\section*{Hydrogen--deuterium isotope ratio of a bond-stretching local mode}

Replace hydrogen by deuterium in a bond and its stretching frequency falls. For a light atom bound to a host neighbour of effective mass $\chi M$, the ratio of the two harmonic frequencies is
\begin{equation}
\frac{\omega_{\mathrm H}}{\omega_{\mathrm D}}
=\sqrt{\frac{1/m_{\mathrm H}+1/(\chi M)}{1/m_{\mathrm D}+1/(\chi M)}} .
\label{eq:result}
\end{equation}
This guide derives the ratio twice, first from the classical equations of motion and then from the response of a quantum energy level to a change of mass. At each \textbf{Predict}, cover the text below and write down your own next step.

\subsection*{The model and its conventions}

The N--H stretch of the magnesium--hydrogen complex in GaN is modelled as motion along one line. The light atom has mass $m$, equal to $m_{\mathrm H}$ or $m_{\mathrm D}$, and displacement $u$ from equilibrium. The nitrogen neighbour has mass $M$ and displacement $U$. The bond stores the energy $\tfrac12 k(u-U)^2$, with $k>0$.

The neighbour is attached to the crystal, and the model puts this attachment into one positive number $\chi$: a bond force $f$ accelerates the neighbour according to $f=\chi M\ddot U$. Both $k$ and $\chi$ are taken to be the same for the two isotopes. The symbol $\omega$ is an angular frequency, and the corresponding wavenumber is $\omega/(2\pi c)$.

\subsection*{Route 1: equations of motion}

A stretched bond, $u-U>0$, pulls the light atom back and the neighbour forward:
\begin{equation}
m\ddot u=-k(u-U),\qquad \chi M\ddot U=k(u-U).
\label{eq:newton}
\end{equation}

\textbf{Predict.} Two coordinates give two normal modes. One of them needs no calculation. Which one, and what is its frequency?

It is the common translation $u=U$, which leaves the bond unstretched and has $\omega=0$. To find the other, insert $u=A\cos\omega t$ and $U=B\cos\omega t$ into \eqref{eq:newton}:
\begin{equation}
\begin{pmatrix} k-m\omega^2 & -k\\ -k & k-\chi M\omega^2\end{pmatrix}
\begin{pmatrix}A\\B\end{pmatrix}=0 .
\label{eq:matrix}
\end{equation}
A nonzero solution requires a vanishing determinant. The terms $k^2$ cancel, which leaves
\begin{equation}
\omega^2\left[m\,\chi M\,\omega^2-k(m+\chi M)\right]=0 .
\label{eq:det}
\end{equation}
The first factor is the translation. The bracket gives the stretch:
\begin{equation}
\omega^2=k\left(\frac1m+\frac1{\chi M}\right).
\label{eq:omega}
\end{equation}

\textbf{Predict.} Write \eqref{eq:omega} once for each isotope and divide. What drops out?

The force constant $k$ drops out, and the square root of the quotient is \eqref{eq:result}. The mode shape follows from adding the two rows of \eqref{eq:matrix}, which gives $mA+\chi MB=0$ for $\omega\neq0$. The neighbour therefore moves against the light atom with amplitude ratio $B/A=-m/(\chi M)$.

\subsection*{Route 2: changing the mass continuously}

This route does not solve for $\omega$. It asks how fast an energy level moves as $m$ grows, and adds up the change from $m_{\mathrm H}$ to $m_{\mathrm D}$.

Let $p$ and $P$ be the momenta conjugate to $u$ and $U$. The Hamiltonian is
\begin{equation}
\mathcal H=\frac{p^2}{2m}+\frac{P^2}{2\chi M}+\frac k2(u-U)^2 .
\label{eq:ham}
\end{equation}
It depends on the positions through $q=u-U$ alone, so the total momentum $p+P$ is conserved. Choose states with $p+P=0$. They are functions of $q$, on which $p=-i\hbar\,d/dq$ and $P=-p$, so that
\begin{equation}
\mathcal H=\frac{p^2}{2}\left(\frac1m+\frac1{\chi M}\right)+\frac k2q^2 .
\label{eq:relative}
\end{equation}
This is a harmonic oscillator, with levels $E_n=(n+\tfrac12)\hbar\omega(m)$. The function $\omega(m)$ is left unknown.

\textbf{Predict.} The mass $m$ appears in one term of \eqref{eq:relative}. What is $dE_n/dm$ in terms of $\langle p^2\rangle$?

For a normalised eigenstate, the Hellmann--Feynman theorem equates the derivative of the level with the expectation value of $\partial\mathcal H/\partial m$:
\begin{equation}
\frac{dE_n}{dm}=-\frac{\langle p^2\rangle}{2m^2}.
\label{eq:hf}
\end{equation}
The virial theorem supplies $\langle p^2\rangle$. In a bound stationary state of a quadratic potential, the mean kinetic energy is half the total energy:
\begin{equation}
\frac{\langle p^2\rangle}{2}\left(\frac1m+\frac1{\chi M}\right)=\frac{E_n}{2}.
\label{eq:virial}
\end{equation}
Eliminate $\langle p^2\rangle$ and use $E_n\propto\omega$ at fixed $n$:
\begin{equation}
\frac{d\ln\omega}{d\ln m}=-\frac12\,\frac{1/m}{1/m+1/(\chi M)}
=-\frac12\,\frac{\chi M}{m+\chi M}.
\label{eq:slope}
\end{equation}

\textbf{Predict.} The fraction multiplying $-\tfrac12$ has a physical meaning. What is it?

The two atoms carry opposite momenta, so their kinetic energies are in the proportion $1/m$ to $1/(\chi M)$. The fraction is the light atom's share of the kinetic energy. A change of its mass acts on the frequency through that share.

Now integrate \eqref{eq:slope} from $m_{\mathrm H}$ to $m_{\mathrm D}$, with partial fractions:
\begin{equation}
\ln\frac{\omega_{\mathrm H}}{\omega_{\mathrm D}}
=\frac12\int_{m_{\mathrm H}}^{m_{\mathrm D}}\left(\frac1m-\frac1{m+\chi M}\right)dm
=\frac12\ln\frac{m_{\mathrm D}(m_{\mathrm H}+\chi M)}{m_{\mathrm H}(m_{\mathrm D}+\chi M)} .
\label{eq:integral}
\end{equation}
Dividing numerator and denominator of the last fraction by $m_{\mathrm H}m_{\mathrm D}\chi M$ and exponentiating gives \eqref{eq:result} again.

\subsection*{The upper bound}

\textbf{Predict.} Does a lighter neighbour raise or lower the ratio?

Equation \eqref{eq:integral} can be written as
\begin{equation}
\frac{\omega_{\mathrm H}}{\omega_{\mathrm D}}
=\sqrt{\frac{m_{\mathrm D}}{m_{\mathrm H}}}\;
\sqrt{1-\frac{m_{\mathrm D}-m_{\mathrm H}}{m_{\mathrm D}+\chi M}} .
\label{eq:bound}
\end{equation}
Since $m_{\mathrm D}>m_{\mathrm H}$, the second root is below 1 for finite $\chi M$, increases with $\chi M$, and tends to 1 as $\chi M\to\infty$. A lighter neighbour lowers the ratio, and $\sqrt{m_{\mathrm D}/m_{\mathrm H}}$ is the limit for a heavy one.

\subsection*{What each route assumes}

\textbf{Both routes} assume motion along the bond, a quadratic bond energy, and a neighbour described by a constant $\chi M$. They also assume one $k$ for both isotopes. This follows from the Born--Oppenheimer approximation, in which the potential energy of the nuclei does not depend on their masses.

\textbf{Route 1} assumes classical motion. It uses $k$ and $\chi$ at the two masses $m_{\mathrm H}$ and $m_{\mathrm D}$.

\textbf{Route 2} assumes quantum mechanics, conserved total momentum, and normalisable states in $q$ that vary smoothly with $m$. It uses the same $k$ and $\chi$ at every mass between $m_{\mathrm H}$ and $m_{\mathrm D}$.

\textbf{Predict.} Tie the neighbour to a fixed frame by a second spring $K$, and let it have its bare mass $M$. Which route survives?

The neighbour now obeys $M\ddot U=k(u-U)-KU$. At frequency $\omega$, $U=-\ddot U/\omega^2$, so
\begin{equation}
\left(M-\frac{K}{\omega^2}\right)\ddot U=k(u-U),\qquad
\chi(\omega)=1-\frac{K}{M\omega^2}.
\label{eq:tether}
\end{equation}
Route 1 survives with a separate $\chi$ for each isotope, $\chi_{\mathrm H}=\chi(\omega_{\mathrm H})$ and $\chi_{\mathrm D}=\chi(\omega_{\mathrm D})$, and \eqref{eq:omega} becomes an equation to be solved for $\omega$. Route 2 stops at its first step, because the frame exchanges momentum with the pair. The common $\chi$ in \eqref{eq:result} is thus a premise about the host.

\subsection*{Numbers for the N--H model}

Take $m_{\mathrm H}=1.007825$ amu, $m_{\mathrm D}=2.014102$ amu and $M=14.003074$ amu. With an assumed force constant $k=550$ N/m and an assumed $\chi=1$, equation \eqref{eq:omega} gives wavenumbers of 3151 cm$^{-1}$ for hydrogen and 2302 cm$^{-1}$ for deuterium. The heavy-neighbour limit is $\sqrt{m_{\mathrm D}/m_{\mathrm H}}=1.4137$. The table compares it with the ratio for three assumed values of $\chi$.

\begin{center}
\begin{tabular}{ccc}
\hline
$\chi$ & $\omega_{\mathrm H}/\omega_{\mathrm D}$ & shortfall from the limit (\%)\\
\hline
1 & 1.3685 & 3.19\\
2 & 1.3898 & 1.69\\
4 & 1.4014 & 0.871\\
\hline
\end{tabular}
\end{center}

For the tethered neighbour, an assumed $K=250$ N/m gives $\chi_{\mathrm H}=0.9695$, $\chi_{\mathrm D}=0.9433$ and a ratio of 1.3648. This is below the free-neighbour value for $\chi=1$. These are results of the model with its assumed parameters.

\subsection*{Self-check: from two lines to $\chi$}

Suppose two made-up readings, 3100 cm$^{-1}$ for hydrogen and 2250 cm$^{-1}$ for deuterium, are harmonic wavenumbers of this model. Their ratio is $r=1.3778$.

\textbf{Predict.} Solve \eqref{eq:result} for $\chi M$ before reading on.

Squaring and collecting the terms in $1/(\chi M)$ gives
\begin{equation}
\chi M=\frac{r^2-1}{1/m_{\mathrm H}-r^2/m_{\mathrm D}},\qquad
1<r^2<\frac{m_{\mathrm D}}{m_{\mathrm H}} .
\label{eq:inverse}
\end{equation}
The readings yield $\chi M=18.1$ amu and $\chi=1.29$.

\textbf{Predict.} How does a small relative error in $r$ carry over to $\chi$?

Differentiate the logarithm of \eqref{eq:inverse}:
\begin{equation}
\frac{d\ln\chi}{d\ln r}
=\frac{2r^2(m_{\mathrm D}-m_{\mathrm H})}{(r^2-1)(m_{\mathrm D}-r^2m_{\mathrm H})} .
\label{eq:error}
\end{equation}
Here the factor is 42: to first order, the relative error of $\chi$ is that many times the relative error of $r$. The factor diverges as $r^2\to m_{\mathrm D}/m_{\mathrm H}$, so near the heavy-neighbour limit a small relative error of $r$ becomes a large relative error of $\chi$.

$\chi$ is varied along the horizontal axis, and the curve shows the ratio \eqref{eq:result} at fixed masses $m_{\mathrm H}=1.007825$ amu, $m_{\mathrm D}=2.014102$ amu and $M=14.003074$ amu. The ratio of the two made-up readings, $r=1.3778$, meets the curve at $\chi=1.29$. Further right the curve flattens towards the heavy-neighbour limit 1.4137, so that a given interval of $r$ covers an ever wider interval of $\chi$.

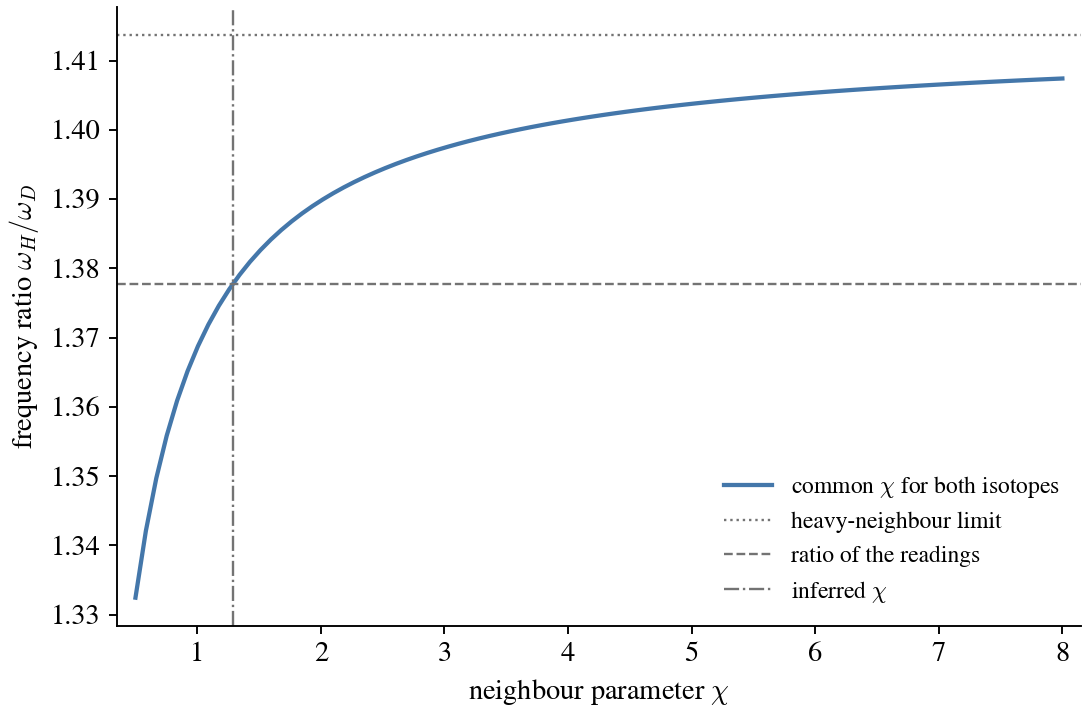

